# Response of a porous dielectric within the Hashin–Shtrikman bounds

## Question

A model of a porous SiCN film has an assumed matrix permittivity $k_m$ = 5.0 and empty pores, $k_p$ = 1, of volume fraction $p$ = 0.15. Permittivities are relative, and all results belong to this model. The film is isotropic on the large scale; its pore geometry is otherwise unspecified.

Find the allowed range of the effective permittivity $k_{\rm eff}$. Predict the sign and size of its response to each change, made separately:

- **A.** The porosity rises to 0.25.
- **B.** The matrix permittivity falls to an assumed 4.0.
- **C.** The pores are filled with a medium of assumed permittivity 2.0.
- **D.** Isotropy is dropped: the same pore volume is arranged in flat layers.

## Premises

Both phases are linear and isotropic, with $0<k_p<k_m$, $0<p<1$ and $\Delta=k_m-k_p$. The field is static and there is no free charge. The film is treated as a periodic medium, and $\langle\cdot\rangle$ is the cell average.

Write $\mathbf E=\mathbf E_0+\mathbf e$, with $\mathbf E_0=\langle\mathbf E\rangle$ and $\mathbf e$ the gradient of a periodic function. Define $\langle k\mathbf E\rangle=k_{\rm eff}\mathbf E_0$. Isotropy means that $k_{\rm eff}$ is the same scalar for every direction of $\mathbf E_0$. Dirichlet's principle gives

$$k_{\rm eff}E_0^2=\min_{\mathbf e}\,\langle k\,|\mathbf E_0+\mathbf e|^2\rangle .\tag{1}$$

## The bounds

Call either phase the host, with permittivity $k_h$. The other has permittivity $k_i$, volume fraction $f$ and indicator function $\chi$. With $\delta=k_i-k_h$, the local permittivity is $k_h+\delta\,\chi$.

For any constant vector $\mathbf P$, the quantity $\delta\,|\mathbf E-\mathbf P/\delta|^2$ has the sign of $\delta$. Hence $\delta\,|\mathbf E|^2\gtrless 2\mathbf P\cdot\mathbf E-P^2/\delta$, where $\gtrless$ means $\ge$ for $\delta>0$ and $\le$ for $\delta<0$. Multiply by $\chi$, average, and add $k_h\langle|\mathbf E|^2\rangle$:

$$\langle k|\mathbf E|^2\rangle\gtrless k_hE_0^2+2f\,\mathbf P\cdot\mathbf E_0-\frac{fP^2}{\delta}+\langle k_h|\mathbf e|^2+2\chi\,\mathbf P\cdot\mathbf e\rangle .$$

Minimising both sides over $\mathbf e$ preserves the inequality. Each Fourier component $\mathbf e_{\mathbf q}$ is parallel to its wave vector $\mathbf q$, so the last average is least at $\mathbf e_{\mathbf q}=-\chi_{\mathbf q}(\hat{\mathbf q}\cdot\mathbf P)\,\hat{\mathbf q}/k_h$. Its value there is

$$-\frac1{k_h}\sum_{\mathbf q\ne0}|\chi_{\mathbf q}|^2(\hat{\mathbf q}\cdot\mathbf P)^2 .$$

Set $\mathbf P=t\mathbf E_0$ and average over three orthogonal directions of $\mathbf E_0$. By isotropy $k_{\rm eff}$ is unchanged, while $(\hat{\mathbf q}\cdot\mathbf P)^2$ becomes $P^2/3$. Parseval's theorem gives $\sum_{\mathbf q\ne0}|\chi_{\mathbf q}|^2=f(1-f)$, so the geometry drops out:

$$k_{\rm eff}\gtrless k_h+2ft-ft^2\left[\frac1\delta+\frac{1-f}{3k_h}\right].$$

The right side is stationary at $t=\delta\,g$, where it equals

$$G=k_h+f\,\delta\,g,\qquad g=\frac{3k_h}{3k_h+(1-f)\,\delta}.\tag{2}$$

The matrix as host ($f=p$, $\delta=-\Delta$) gives the upper bound $k_+$. The pore phase as host ($f=1-p$, $\delta=\Delta$) gives the lower bound $k_-$. These are the Hashin–Shtrikman bounds:

$$k_-=k_p+\frac{1-p}{\dfrac1\Delta+\dfrac{p}{3k_p}}\;\le\;k_{\rm eff}\;\le\;k_m-\frac{p}{\dfrac1\Delta-\dfrac{1-p}{3k_m}}=k_+ .\tag{3}$$

For the starting film the window runs from $k_-$ = 3.833 to $k_+$ = 4.224.

## Coated spheres attain both bounds

Take a core $k_i$ of radius $a$ in a shell $k_h$ of outer radius $b$, with $a^3/b^3=f$. Measure $\theta$ from $\mathbf E_0$. Continuity of the potential and of the normal displacement at $r=a$ gives

$$\phi_{\rm core}=-B(1-\beta)\,r\cos\theta,\qquad \phi_{\rm shell}=-B\left(r-\frac{\beta a^3}{r^2}\right)\cos\theta,$$

with $\beta=\delta/(k_i+2k_h)$. At $r=b$ this joins an undisturbed field $\mathbf E_0$ if $B=E_0/(1-f\beta)$ and the outside permittivity is

$$k_h\,\frac{1+2f\beta}{1-f\beta}=G .$$

Inserting such a sphere into a medium of permittivity $G$ changes neither the outside field nor the mean displacement. Filling the cell with spheres of ever smaller size therefore gives $k_{\rm eff}=G$. Pore cores in matrix shells attain $k_+$; matrix cores in pore shells attain $k_-$.

The core field is uniform and equals $gE_0$. Here $g_+$ = 1.29 in the pore cores and $g_-$ = 0.833 in the matrix cores.

## Prediction by reasoning

Three rules follow from (1).

1. **Sign.** Lowering the local permittivity lowers the energy of every trial field, so $k_{\rm eff}$ cannot rise.
2. **Size.** The energy is stationary in $\mathbf e$. At fixed geometry, therefore, $\partial\ln k_{\rm eff}/\partial\ln k_j=s_j$, the share of the field energy held by phase $j$. The shares obey $s_m+s_p=1$.
3. **Curvature.** At fixed geometry $k_{\rm eff}$ is a minimum of functions linear in $k_m$ and $k_p$. It is concave in them and lies at or below its tangents.

In a coated-sphere assembly the cores hold the share $k_ifg^2/G$. The pores thus hold 5.94 % of the energy at the upper edge of the window and 23.0 % at the lower edge.

**A. More porosity.** Enlarging the pores lowers the local permittivity, so both edges fall. From (2),

$$\frac{\partial G}{\partial f}=\delta\,g^2\,\frac{2k_h+k_i}{3k_h},\qquad \frac{\partial^2G}{\partial f^2}=2\delta^2g^3\,\frac{2k_h+k_i}{9k_h^2}>0 .$$

The slopes are $dk_+/dp$ = −4.90 and $dk_-/dp$ = −6.48. The lower edge falls faster, so expect a wider window. The tangents predict drops of 11.6 % in $k_+$ and 16.9 % in $k_-$. Since $G$ is convex in $f$, these overstate the drops.

**B. Lower matrix permittivity.** Both edges fall. The matrix holds most of the energy, so most of the 20 % cut passes to the film. Multiplying by $s_m$ predicts drops of 18.8 % in $k_+$ and 15.4 % in $k_-$. The upper edge falls further, so expect a narrower window. By rule 3 the drops are at least this large.

**C. Filled pores.** Both edges rise. Multiplying the 100 % increase of $k_p$ by $s_p$ predicts gains of 5.94 % in $k_+$ and 23.0 % in $k_-$. The lower edge gains more, so expect a narrower window. By rule 3 the gains are at most this large.

**D. Layers.** Let $\eta E_0$ be the mean pore field along $\mathbf E_0$. For a field along a principal axis, the definition of $k_{\rm eff}$ gives

$$k_{\rm eff}=k_m-p\,\Delta\,\eta .\tag{4}$$

For isotropic films, (3) confines $\eta$ between 1.29 and 1.94.

With the field along the layers, the tangential field is continuous and $\eta=1$. The permittivity must lie above $k_+$: its reduction from $k_m$ is 0.773 times the smallest isotropic reduction.

With the field across the layers, the displacement is continuous, so the pore field is $k_m/k_p$ times the matrix field. Then $\eta=k_m/(k_p+p\Delta)$ = 3.125. The permittivity must lie below $k_-$: its reduction is 1.61 times the largest isotropic reduction.

## Calculation

Evaluate (3) with the changed parameter.

| Case | $k_-$ | $k_+$ | Width $k_+-k_-$ |
|---|---|---|---|
| Start | 3.833 | 4.224 | 0.391 |
| A | 3.250 | 3.750 | 0.500 |
| B | 3.217 | 3.429 | 0.211 |
| C | 4.372 | 4.458 | 0.086 |

Compare the relative changes, in percent, with the tangent predictions.

| Case | $k_-$ predicted | $k_-$ calculated | $k_+$ predicted | $k_+$ calculated |
|---|---|---|---|---|
| A | -16.91 | -15.22 | -11.61 | -11.22 |
| B | -15.40 | -16.07 | -18.81 | -18.83 |
| C | 23.01 | 14.05 | 5.94 | 5.53 |

The signs, the changes of width and the directions of the departures from the tangents all agree with the reasoning.

For D, (4) gives the parallel and series averages

$$k_\parallel=(1-p)k_m+pk_p,\qquad k_\perp=\left[\frac{1-p}{k_m}+\frac{p}{k_p}\right]^{-1}.$$

Here $k_\parallel$ = 4.400, which is 4.16 % above $k_+$, and $k_\perp$ = 3.125, which is 18.5 % below $k_-$. The isotropy premise of (3) cannot be dropped.

## Consequences

None of the windows A, B and C overlaps the starting window. The predicted signs therefore hold even if the pore geometry changes along with the parameter, provided it stays isotropic.

A small porosity increase carries no such guarantee. The new upper edge reaches the starting lower edge $k_-$ at

$$p^*=\frac{(2k_m+k_p)(k_m-k_-)}{\Delta\,(2k_m+k_-)},$$

which is 0.232. For porosities between 0.15 and $p^*$, a change of geometry can outweigh the added pore volume and raise $k_{\rm eff}$.

How far must the porosity rise before $k_{\rm eff}$ is certain to fall, whatever the isotropic pore geometry? The plot shows the bounds $k_\pm$ against $p$ at fixed $k_m$ = 5.0 and $k_p$ = 1, with the layer averages $k_\parallel$ and $k_\perp$ lying outside the window on either side. Both edges fall as $p$ rises, but the upper edge drops below the starting lower edge, the horizontal line at 3.833, only beyond $p^*$ = 0.232.

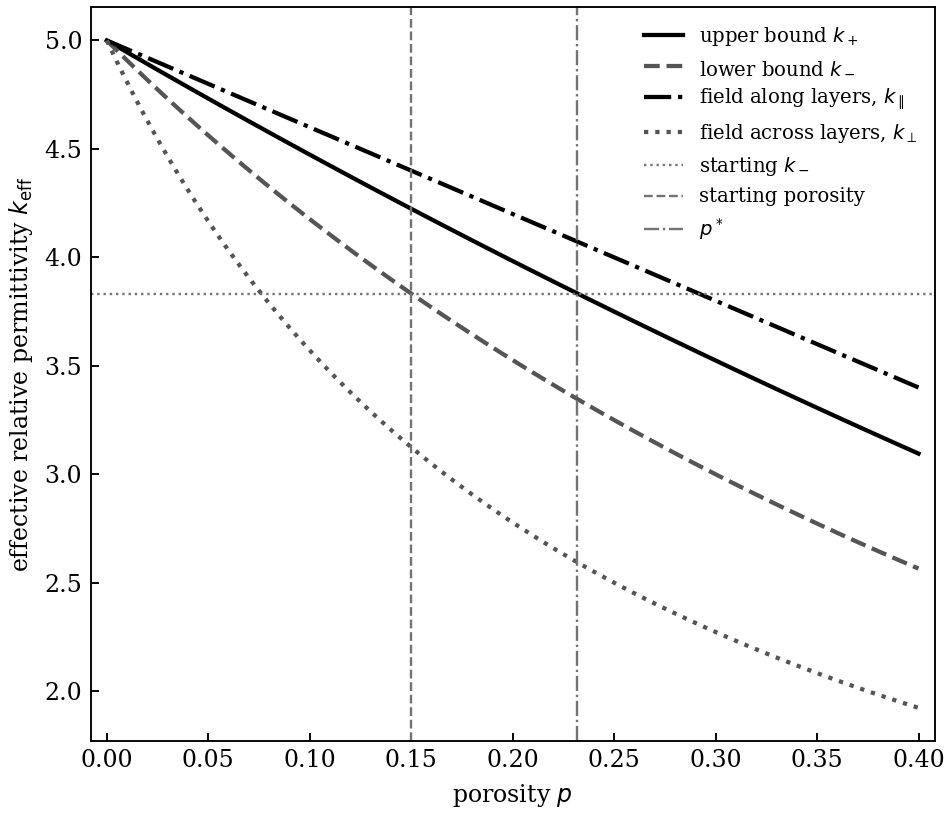

Let the film, treated as a homogeneous medium, fill the whole field region of an interconnect with fixed conductor geometry and resistance $R$. The capacitance $C$ is then proportional to $k_{\rm eff}$. The calculated percentages for A, B and C are thus also the shifts of the two bounds on the $RC$ delay.